Peierls softening of a lattice mode, worked out for a metallic (5,5) carbon nanotube

Setup and conventions. Consider a one-dimensional metal of length L and cell length a. It has n_b bands, each spin degenerate, and each crosses the Fermi level at −k_F and +k_F. Energies are measured from the Fermi level, where the chemical potential is held. Near the crossings the bands are straight with slopes ±ħv. Put Q = 2k_F, and let 4k_F not be a reciprocal lattice vector, so that Q and −Q are distinct. The states k = −k_F + p and k + Q = k_F + p then have energies −ε and +ε, with ε = ħvp or ε = −ħvp depending on the band. This is perfect nesting: one wave vector Q joins states of opposite energy for every p.

Pairs with |ε| < E0 are treated explicitly. All other electrons, together with the ions, give the mode at Q a bare angular frequency ω0, taken as independent of temperature T. The electrons are in equilibrium with the displaced ions (static response), and fluctuations of the mode amplitude are left out (mean field).

Problem 1. What does a distortion do to one nested pair?

A static lattice distortion of wave vector Q couples the two states of a pair by a matrix element of modulus Δ. Find the change of the grand potential to order Δ² for one spin.

Solution. The matrix with diagonal −ε, +ε and off-diagonal modulus Δ has the eigenvalues ±E, with E = √(ε² + Δ²). The grand potential of the two levels is

Ω = −kB T ln[(1 + e^(−E/kB T))(1 + e^(E/kB T))] = −2 kB T ln[2 cosh(E/2kB T)].

Its derivative with respect to E is −tanh(E/2kB T), and E ≈ |ε| + Δ²/(2|ε|) for small Δ. Hence

δΩ = −Δ² tanh(ε/2kB T)/(2ε).

The static susceptibility is defined here as

χ0(Q) = Σ [f(ε_k) − f(ε_(k+Q))]/(ε_k − ε_(k+Q)),

with f the Fermi function. One pair contributes [f(−ε) − f(ε)]/(−2ε) = −tanh(ε/2kB T)/(2ε). So δΩ is Δ² times the pair's share of χ0, which is negative in this convention.

Problem 2. Why does the sum over pairs give a logarithm?

Add up the pairs with |ε| < E0 and evaluate the result for kB T ≪ E0.

Solution. Each band and spin has L dp/2π pairs in dp. Positive and negative p contribute equally, and dp = dε/ħv. With two spins and n_b bands,

χ0(Q)/L = −(n_b/πħv) I(T),
I(T) = ∫ from 0 to E0 of tanh(ε/2kB T)/ε dε.

Put x = ε/2kB T and X = E0/2kB T. Integration by parts gives

I = tanh X ln X − ∫ from 0 to X of ln x sech²x dx.

For large X the first term tends to ln X, and the integral tends to a constant. To find it, use sech²x = 4 Σ (−1)^(n+1) n e^(−2nx), summed from n = 1. Integrating term by term for s > 1 gives

J(s) = ∫ from 0 to ∞ of x^s sech²x dx = 2^(1−s) Γ(1+s) η(s),

where η(s) = Σ (−1)^(n+1) n^(−s) is the Dirichlet eta function. Analytic continuation carries this to s = 0. With η(0) = 1/2, η′(0) = ½ ln(π/2) and Γ′(1) = −γ, where γ is Euler's constant, the required integral is

J′(0) = −ln 2 − γ + ln(π/2) = ln(π/4) − γ.

Therefore

I(T) = ln(C E0/kB T), C = 2e^γ/π = 1.134.

The remainder left out is the integral of (1 − tanh x)/x from X to ∞. Since 1 − tanh x < 2e^(−2x), it is positive and smaller than e^(−2X)/X = (2kB T/E0) e^(−E0/kB T).

Problem 3. How does the logarithm enter the phonon frequency?

All atoms have equal mass, and M is the total mass per cell. Let u be the root-mean-square atomic displacement in the mode, and let Δ = gu for every nested pair, with a constant g. Find ω(T).

Solution. Without the nested pairs, the potential energy per cell is ½Mω0²u². By Problems 1 and 2, the pairs add a g²u² χ0/L per cell. The sum is

½Mu² [ω0² − (2 n_b a g²/πħvM) I(T)].

The square bracket is the squared frequency of the mode, because the kinetic energy per cell is ½M(du/dt)². Thus

ω² = ω0² [1 − λ ln(C E0/kB T)],
λ = 2 n_b a g²/(πħv M ω0²).

The number λ is a dimensionless coupling strength. Cooling raises the logarithm and so lowers ω.

Problem 4. What does the dispersion curve look like near 2k_F?

Move the phonon wave vector to Q + δ, keeping ω0 and g unchanged. Find the logarithm at T = 0 for the undistorted lattice.

Solution. Let r = p + δ/2. In a band with ε = ħvp, the two coupled states have energies −ħv(r − δ/2) and ħv(r + δ/2), which differ by 2ħvr. At T = 0 a pair contributes when one state is filled and the other empty, which requires |r| > |δ|/2. With the window |r| < E0/ħv, the factor I becomes

I(δ) = 2 ∫ from |δ|/2 to E0/ħv of dr/(2r) = ln(2E0/ħv|δ|).

Bands of the opposite slope give the same result. Consequently

ω²(Q + δ) = ω0² [1 − λ ln(2E0/ħv|δ|)] at T = 0.

The logarithm diverges as δ → 0. This is the giant Kohn anomaly: a dip centred on 2k_F, in which ω² becomes negative close to Q for any λ > 0. The undistorted lattice is then unstable at T = 0, however weak the coupling.

At finite temperature the value at δ = 0 is finite. The T = 0 curve takes that same value at the offset δ_T found by equating the two logarithms:

ħv δ_T = 2kB T/C.

This offset is a measure of the thermal rounding of the dip, and it is proportional to T.

Problem 5. At what temperature does the mode vanish, and how?

Find the temperature T_P at which ω(Q) = 0, and the form of ω just above it.

Solution. Setting λ ln(C E0/kB T_P) = 1 gives the mean-field Peierls temperature,

kB T_P = C E0 exp(−1/λ).

Eliminating E0 from the result of Problem 3 gives

ω² = ω0² λ ln(T/T_P).

For T slightly above T_P, ln(T/T_P) ≈ (T − T_P)/T_P, so

ω = ω0 √[λ (T − T_P)/T_P].

The frequency falls to zero as a square root. Below T_P the curvature of the free energy at u = 0 is negative, so the undistorted lattice is no longer a minimum.

Problem 6. What are Q, n_b and λ for the (5,5) tube?

Use the tight-binding model of a rolled graphene sheet, with one orbital per atom and nearest-neighbour hopping energy t. For the (5,5) tube its bands are

ε = ±t √(1 + 4 c x + 4x²), c = cos(πj/5), x = cos(ka/2),

with j = −4, …, 5 and |ka| ≤ π.

Solution. Completing the square gives ε² = t²[(2x + c)² + sin²(πj/5)]. For j = 5 the sine vanishes and c = −1, which leaves two bands:

ε = ±t [1 − 2 cos(ka/2)].

Both cross zero at ka = ±2π/3. So n_b = 2, k_F = 2π/(3a) and Q = 4π/(3a). Since 4k_F a = 8π/3 is not a multiple of 2π, the premise on 4k_F is met. The smallest whole number of cells for which Q times the length is a multiple of 2π is three, so the distortion repeats after three cells.

The slope at the crossing is ħv = ta sin(π/3) = (√3/2)ta. For j = 0, |ε| = t(1 + 2x) is at least t. For the remaining j, |ε| is at least t sin(π/5). Below t sin(π/5) the two crossing bands are therefore alone, and E0 is to be chosen under this edge.

Insert n_b and ħv into λ. The cell length cancels:

λ = 8g²/(√3 π t M ω0²).

Ten values of j with two bands each make 20 orbitals, hence 20 atoms per cell and M = 20m, with m the atomic mass.

Problem 7. How soft is the mode at 300 K?

Take m = 12 amu and these assumed model parameters: t = 2.7 eV, E0 = 1 eV, ħω0 = 20 meV and g = 3 eV/Å, with the same g in both bands. Find λ, T_P and the frequency. The results belong to this model tube.

Solution.

Step 1: window. The edge t sin(π/5) is 1.59 eV, which lies above E0.

Step 2: coupling. The bare stiffness per cell is Mω0² = 23.0 eV/Å², so λ = 0.213.

Step 3: Peierls temperature. kB T_P = 10.5 meV, or T_P = 121 K.

Step 4: frequency at 300 K. The logarithm ln(C E0/kB T) is 3.78, and the mode has softened from ħω0 = 20 meV to ħω = 8.79 meV. The remainder bound of Problem 2 is 8.2 × 10⁻¹⁹ here.

Step 5: close to the transition. At T = 1.1 T_P the logarithmic law gives ħω = 2.85 meV, and the square-root law gives 2.92 meV.

The logarithmic law and the square-root law are compared in the plot of ħω against T/T_P, with ħω0 = 20 meV and λ = 0.213 held fixed. Both curves rise steeply from zero at T_P and at first run together, but the square-root law then climbs too fast. At 300 K it gives 11.2 meV, against 8.79 meV from the logarithmic law.

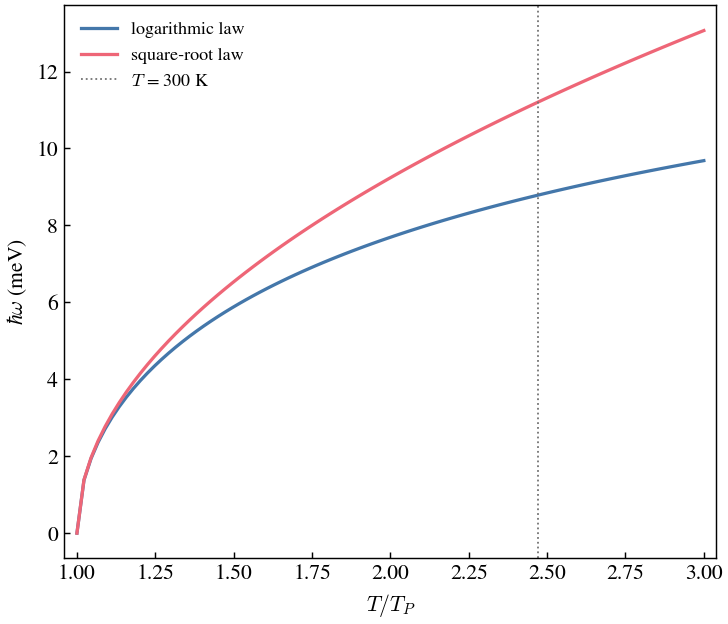

Step 6: width of the anomaly. From Problem 4, δ_T/Q = 0.00466 at 300 K.

Step 7: static premise. Static response is the limit ħω/kB T → 0. The ratio is 0.340 at 300 K and goes to zero at T_P.

Step 8: sensitivity. Because λ is proportional to g², reducing g to 9/10 of its value lowers λ to 0.173 and T_P to 40.4 K. The exponential turns a modest change of coupling into a large change of T_P, so a prediction of T_P needs g to much better relative accuracy than the accuracy wanted in T_P: for small changes, the relative change of T_P is 2/λ = 9.37 times that of g.